# Sudden core ionisation: shake probabilities and the Manne–Åberg sum rule

Atomic units are used, and numerical energies are converted to eV. The Hamiltonian $H$ is non-relativistic, with a fixed point nucleus and Coulomb repulsion between the electrons. The operators $a_p^\dagger$ and $a_p$ create and annihilate an electron in member $p$ of an orthonormal set of spin orbitals.

The normalised initial state $\Psi_0$ of the $N$-electron atom has the energy $E_0=\langle\Psi_0|H|\Psi_0\rangle$. The eigenstates $\Psi_f$ of the $(N-1)$-electron ion have energies $E_f$ and form a complete orthonormal set; a sum over $f$ includes the integral over the continuum. The binding energy belonging to $\Psi_f$ is $B_f=E_f-E_0$.

## Problem 1. Weights and selection rules

A photon acts through a spin-independent one-electron operator $D=\sum_{pq}d_{pq}\,a_p^\dagger a_q$. Define the sudden approximation by three premises:

1. The final state is $a_k^\dagger\Psi_f$, where the orbital $k$ of the fast photoelectron is unoccupied in both $\Psi_0$ and $\Psi_f$.
2. Of the couplings $d_{kq}$, the one to the core spin orbital $c$ is kept and the others are dropped.
3. The coupling $d_{kc}$ and the density of photoelectron states are constant across the spectrum.

Find the relative line intensities and their sum. For an $s$ hole, find the selection rules.

**Solution.** The anticommutation relations give $a_kD=Da_k+\sum_q d_{kq}a_q$. Since $a_k\Psi_0=0$, the transition amplitude is

$$\langle\Psi_f|a_kD|\Psi_0\rangle=\sum_q d_{kq}\langle\Psi_f|a_q|\Psi_0\rangle\;\to\; d_{kc}\langle\Psi_f|a_c|\Psi_0\rangle ,$$

where the last step uses the second premise. By the third premise and the golden rule, the intensities are proportional to the weights

$$w_f=|\langle\Psi_f|a_c\Psi_0\rangle|^2 . \tag{1}$$

The *frozen state* $a_c\Psi_0$, in which the remaining electrons have not yet responded to the hole, is thus resolved into eigenstates of the ion. Completeness gives

$$\sum_f w_f=\langle\Psi_0|a_c^\dagger a_c|\Psi_0\rangle , \tag{2}$$

the initial occupation of $c$.

Let $\Psi_0$ have orbital angular momentum $L_0$, spin $S_0$ and parity $\pi_0$. For an $s$ orbital, $a_c$ commutes with the total orbital angular momentum and with parity, and it is a component of a spin tensor of rank $1/2$. Hence $w_f$ vanishes unless

$$L_f=L_0,\qquad \pi_f=\pi_0,\qquad S_f=|S_0\pm\tfrac12| .$$

If both states are single determinants of central-field orbitals, the amplitude in (1) is the determinant of the overlaps between the old and new orbitals of the remaining electrons. An overlap vanishes unless its two orbitals agree in $l$, $m_l$ and $m_s$, so the number of electrons with each set of these quantum numbers is conserved. These are the *monopole selection rules*: the radial quantum number can change, as in $2s\to3s$, whereas $2s\to3p$ has zero weight. Promotion to a bound level is called *shake-up*, and promotion to the continuum *shake-off*.

## Problem 2. The mean binding energy

Let $\Psi_0$ be a single determinant in which $c$ is occupied.

(a) Calculate $\sum_f w_fB_f$.

(b) Take the lowest level of non-zero weight as the main line, with binding energy $B_{\rm m}$ and weight $w_{\rm m}$. Let all other levels of non-zero weight lie at least $\Delta>0$ above it. Bound the shake probability $1-w_{\rm m}$.

**Solution.** (a) By (2) the weights add up to 1. The spectral resolution $H=\sum_f|\Psi_f\rangle E_f\langle\Psi_f|$ in the space of $N-1$ electrons gives

$$\sum_f w_fB_f=\langle a_c\Psi_0|H|a_c\Psi_0\rangle-E_0 . \tag{3}$$

Both terms on the right are energies of single determinants. By the Slater–Condon rules,

$$E_0=\sum_i I_i+\tfrac12\sum_{i,j}V_{ij},\qquad V_{ij}=J_{ij}-\delta_{m_{si}m_{sj}}K_{ij},$$

with sums over the occupied spin orbitals. Here $I_i$ is the kinetic plus nuclear-attraction energy, $J_{ij}$ and $K_{ij}$ are the direct and exchange Coulomb integrals, and $V_{ii}=0$.

Removing $c$ deletes $I_c$ and the terms with $i=c$ or $j=c$. Since $V_{ij}$ is symmetric, these two groups are equal and cancel the factor $1/2$. Therefore

$$\boxed{\;\sum_f w_fB_f=-\varepsilon_c,\qquad \varepsilon_c=I_c+\sum_jV_{cj}\;} \tag{4}$$

The quantity $\varepsilon_c$ is the diagonal element of the determinant's Fock operator. For canonical Hartree–Fock orbitals it is the orbital energy, and $-\varepsilon_c$ is the Koopmans binding energy.

Equation (4) is the *Manne–Åberg sum rule*. Its premises are the sudden weights (1), a single-determinant initial state, and binding energies measured from the energy of that determinant. The final states are eigenstates of the full Hamiltonian, with relaxation and correlation included.

(b) Define the relaxation energy as $R=-\varepsilon_c-B_{\rm m}$. Subtracting $B_{\rm m}$ from (4) gives

$$R=\sum_f w_f(B_f-B_{\rm m})\ge(1-w_{\rm m})\,\Delta ,$$

so that

$$1-w_{\rm m}\le R/\Delta . \tag{5}$$

The main line lies at or below the Koopmans value. If $R>0$, there must be satellites at higher binding energy, and their first moment about the main line equals $R$.

## Problem 3. A sudden change of charge

An $s$ electron has the reduced radial function $u(r)$, normalised by $\int_0^\infty u^2dr=1$, and the radial Hamiltonian

$$h_\nu(Z)=-\frac12\frac{d^2}{dr^2}+\frac{\nu(\nu-1)}{2r^2}-\frac Zr ,\qquad \nu=1,2 .$$

For $\nu=1$ this is the hydrogen-like atom. For $\nu=2$ the repulsive term removes the level $n=1$, which makes $h_2$ a model for a valence $s$ electron excluded from the K shell. The electron starts in the lowest level, and the charge changes suddenly from $Z$ to $Z'=Z+\Delta Z$. Find the probability $P_n$ of each bound final level.

**Solution.** The radial equation has the hydrogenic form with $l$ replaced by $\nu-1$. The final levels are therefore $e_n=-Z'^2/(2n^2)$ with $n\ge\nu$. With $\kappa=Z/\nu$ and $\kappa'=Z'/n$, the initial and final functions are

$$u=\sqrt{\frac{2\kappa}{(2\nu)!}}\,(2\kappa r)^\nu e^{-\kappa r},$$

$$u_n'=\sqrt{\frac{\kappa'(n-\nu)!}{n\,(n+\nu-1)!}}\,(2\kappa' r)^\nu e^{-\kappa' r}L_{n-\nu}^{2\nu-1}(2\kappa' r),$$

in the convention $L_m^\alpha(0)=\binom{m+\alpha}{m}$. The Laplace transform of the Laguerre polynomial is

$$\int_0^\infty r^{2\nu-1}e^{-tr}L_{n-\nu}^{2\nu-1}(2\kappa' r)\,dr=\frac{(n+\nu-1)!}{(n-\nu)!}\,\frac{(t-2\kappa')^{n-\nu}}{t^{\,n+\nu}} .$$

The overlap contains one more power of $r$, which is supplied by $-d/dt$. At $t=\kappa+\kappa'$ the differentiation produces the factor

$$(n+\nu)(\kappa-\kappa')-(n-\nu)(\kappa+\kappa')=2\nu\kappa-2n\kappa'=-2\,\Delta Z .$$

Restoring the normalisation factors and squaring gives

$$P_n=\frac{2(\Delta Z)^2\,(4\kappa\kappa')^{2\nu+1}\,(n+\nu-1)!}{n\,(2\nu)!\,(n-\nu)!}\;\frac{(\kappa-\kappa')^{2n-2\nu-2}}{(\kappa+\kappa')^{2n+2\nu+2}} . \tag{6}$$

For $\nu=2$ and $n=3$ we have $4\kappa\kappa'=2ZZ'/3$ and $\kappa+\kappa'=(3Z+2Z')/6$, so

$$P_{2s\to3s}=\frac{24\,(\Delta Z)^2}{(3Z+2Z')^2}\left[\frac{24\,ZZ'}{(3Z+2Z')^2}\right]^5 . \tag{7}$$

## Problem 4. Survival, scaling and relaxation

For the electron of Problem 3, find the survival probability, the shake probability to leading order in $\Delta Z/Z$, and the mean final excitation energy.

**Solution.** For $n=\nu$ we have $\Delta Z=\nu(\kappa'-\kappa)$, so $(\Delta Z)^2$ cancels the factor $(\kappa-\kappa')^{-2}$ in (6). The numerical factors combine to 1, leaving

$$P_\nu=\left[\frac{2\sqrt{ZZ'}}{Z+Z'}\right]^{4\nu+2}=(1-\delta^2)^{2\nu+1},\qquad \delta=\frac{\Delta Z}{Z+Z'} . \tag{8}$$

In particular, a hydrogenic $1s$ electron survives with the probability

$$\boxed{\;P_{1s\to1s}=\left[\frac{2\sqrt{ZZ'}}{Z+Z'}\right]^6\;}$$

and for the model valence electron the exponent is 10. Since $\delta=\Delta Z/(2Z)$ to first order, the total probability of shake-up and shake-off is

$$1-P_\nu=\frac{2\nu+1}{4}\left(\frac{\Delta Z}{Z}\right)^2+O\!\left[\left(\frac{\Delta Z}{Z}\right)^3\right] . \tag{9}$$

The coefficient is $3/4$ for the $1s$ electron and $5/4$ for the valence electron.

As in (3), the mean final energy is the expectation value of the new Hamiltonian in the frozen state. Using $h_\nu(Z')=h_\nu(Z)-\Delta Z/r$ and $\langle u|r^{-1}|u\rangle=Z/\nu^2$, we obtain

$$\langle u|h_\nu(Z')|u\rangle=-\frac{Z^2+2Z\,\Delta Z}{2\nu^2} .$$

Subtracting the lowest final level, $-Z'^2/(2\nu^2)$, gives the mean excitation energy, which is the relaxation energy of this electron:

$$R_\nu=\frac{(\Delta Z)^2}{2\nu^2} . \tag{10}$$

This result includes the continuum and involves no expansion in $\Delta Z$.

## Problem 5. The spin structure of a lithium 1s hole

Take the determinant $\Psi_0=|1s{\uparrow}\,1s{\downarrow}\,2s{\uparrow}|$ for Li $1s^22s\;{}^2S$, with orthonormal spatial orbitals labelled 1 and 2. Find the total weight and the mean binding energy of each final spin, and verify (4).

**Solution.** By Problem 1 the final states are even-parity $^3S$ and $^1S$ states. Denote the frozen $1s2s$ triplet components by $T_M$ and the singlet by $\Sigma$, with

$$T_0,\ \Sigma=\frac{|1s{\uparrow}\,2s{\downarrow}|\pm|1s{\downarrow}\,2s{\uparrow}|}{\sqrt2} .$$

The two hole states are

$$a_{1s\downarrow}\Psi_0=-T_1,\qquad a_{1s\uparrow}\Psi_0=\frac{T_0-\Sigma}{\sqrt2} .$$

They belong to opposite photoelectron spins and have equal couplings $d_{kc}$, so their weights add. The triplets receive $3/2$ and the singlets $1/2$, that is, $3/4$ and $1/4$ of the $1s$ intensity.

The initial energy is $E_0=2I_1+I_2+J_{11}+2J_{12}-K_{12}$. The frozen triplet and singlet have the energies $I_1+I_2+J_{12}\mp K_{12}$. Because $H$ conserves spin, the argument leading to (3) applies to each spin separately:

$$\bar B_T=-(I_1+J_{11}+J_{12}),\qquad \bar B_S=\bar B_T+2K_{12} .$$

The Fock elements in (4) are $\varepsilon_{1s\downarrow}=I_1+J_{11}+J_{12}$ and $\varepsilon_{1s\uparrow}=\varepsilon_{1s\downarrow}-K_{12}$. Hence $\bar B_T=-\varepsilon_{1s\downarrow}$ and $\tfrac12(\bar B_T+\bar B_S)=-\varepsilon_{1s\uparrow}$, as the sum rule requires. The centroid of the whole $1s$ spectrum is the spin-averaged Koopmans value

$$-\bar\varepsilon_{1s}=\tfrac34\bar B_T+\tfrac14\bar B_S=\bar B_T+\tfrac12K_{12} .$$

## Problem 6. The 2s → 3s satellite of lithium

Model the two remaining electrons as independent and distinguishable, with the K electron governed by $h_1$ and the valence electron by $h_2$. The exchange splitting is dropped, and the spin functions are those of Problem 5. The nuclear charge is 3. Each $1s$ electron screens the other by an assumed amount $\sigma_K$ = 0.3 and screens the valence electron by an assumed amount $\sigma_L$ = 0.85; the valence electron screens nothing. Fix the additive constant of the ion's Hamiltonian so that the frozen state has the binding energy $-\bar\varepsilon_{1s}$.

Find, for this model, (a) the intensities of the $1s2s$ and $1s3s$ lines, (b) the distribution of the valence relaxation energy over the final levels, and (c) the positions of the two lines relative to the Koopmans value.

**Solution.** (a) Ionisation removes one screening electron. The charge seen by the K electron rises from $Z_K$ = 2.70 to $Z_K'$ = 3, and that seen by the valence electron from $Z_L$ = 1.30 to $Z_L'$ = 2.15.

By (8), the K electron survives with the probability $P_K$ = 99.2 %. Its shake probability is 0.829 %, for which the leading term of (9) gives 0.926 %.

The valence electron survives with the probability 73.1 %, so its shake probability is 26.9 %. Here $\Delta Z/Z$ = 0.654, and the leading term of (9) gives 53.4 %, about twice the full value. Equation (7) gives $P_{2s\to3s}$ = 25.5 %.

The frozen state is a product, so the $1s\,ns$ configuration carries the fraction $P_KP_n$ of the $1s$ intensity. This fraction is divided in the ratio 3:1 between triplet and singlet:

| Final configuration | Total (%) | $^3S$ (%) | $^1S$ (%) |
|---|---|---|---|
| $1s2s$, main line | 72.5 | 54.4 | 18.1 |
| $1s3s$, shake-up | 25.3 | 19.0 | 6.32 |

The ratio of satellite to main line is 0.349 for either spin.

(b) The valence excitation energies are

$$\Delta_n=Z_L'^2\left(\frac18-\frac1{2n^2}\right),$$

and (10) gives $R_L=\sigma_L^2/8$, or 2.46 eV. The bound-state probabilities follow from (6). The two sum rules then fix the continuum entries: the shake-off probability is $1-\sum_nP_n$, and its contribution to the first moment is $R_L-\sum_nP_n\Delta_n$.

| Valence level | Probability (%) | Mean excitation (eV) | Contribution to $R_L$ (eV) |
|---|---|---|---|
| $2s$ | 73.1 | 0 | 0 |
| $3s$ | 25.5 | 8.74 | 2.23 |
| $4s$ | 0.549 | 11.8 | 0.0648 |
| bound, $n\ge5$ | 0.401 | 14.0 | 0.0562 |
| continuum | 0.450 | 24.6 | 0.111 |

The $2s\to3s$ transition supplies 90.6 % of the valence relaxation energy. Applied to the valence electron, the bound (5) limits the shake probability to $R_L/\Delta_3$ = 28.1 %, which the value 26.9 % satisfies.

The exact shake probability (8) of the valence electron ($\nu=2$) is compared in the figure with the leading term of (9), the bound $R_L/\Delta_3$ and the $2s\to3s$ probability (7), all of which depend only on $\Delta Z/Z$. The leading term is accurate only for small changes of charge and is about twice too large at the lithium value $\Delta Z/Z$ = 0.654. The bound is close to the exact curve there, because nearly all of the shaken weight goes to $3s$, the lowest excited level.

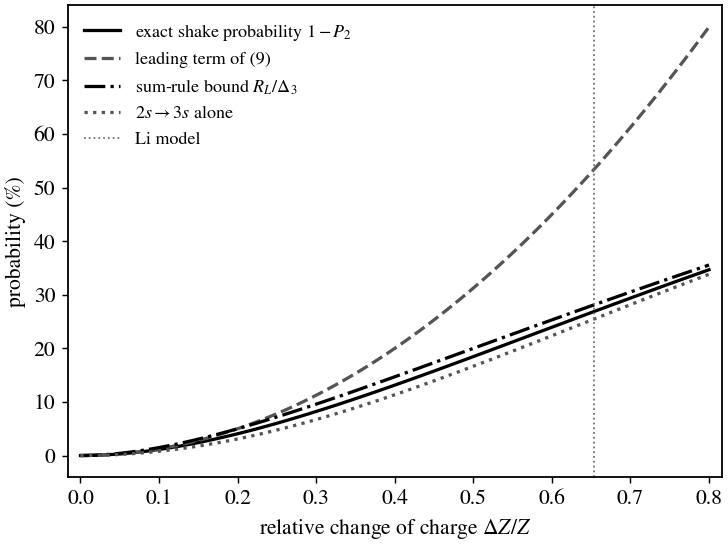

(c) The excitation energies of independent electrons add, and so do their means. The K electron contributes $R_K=\sigma_K^2/2$, or 1.22 eV. The total relaxation energy is

$$R=\frac{\sigma_K^2}{2}+\frac{\sigma_L^2}{8},$$

which amounts to 3.68 eV. Although the K electron is shaken in 0.829 % of the events, it accounts for 33.3 % of $R$.

The two lines have the binding energies

$$B_{1s2s}=-\bar\varepsilon_{1s}-R,\qquad B_{1s3s}=-\bar\varepsilon_{1s}-R+\Delta_3 .$$

In the model, the main line carries 72.5 % of the intensity and lies 3.68 eV below the Koopmans value. The $2s\to3s$ satellite carries 25.3 % and lies 5.05 eV above that value. The remaining 2.22 %, in higher shake-up and shake-off states, brings the centroid to $-\bar\varepsilon_{1s}$.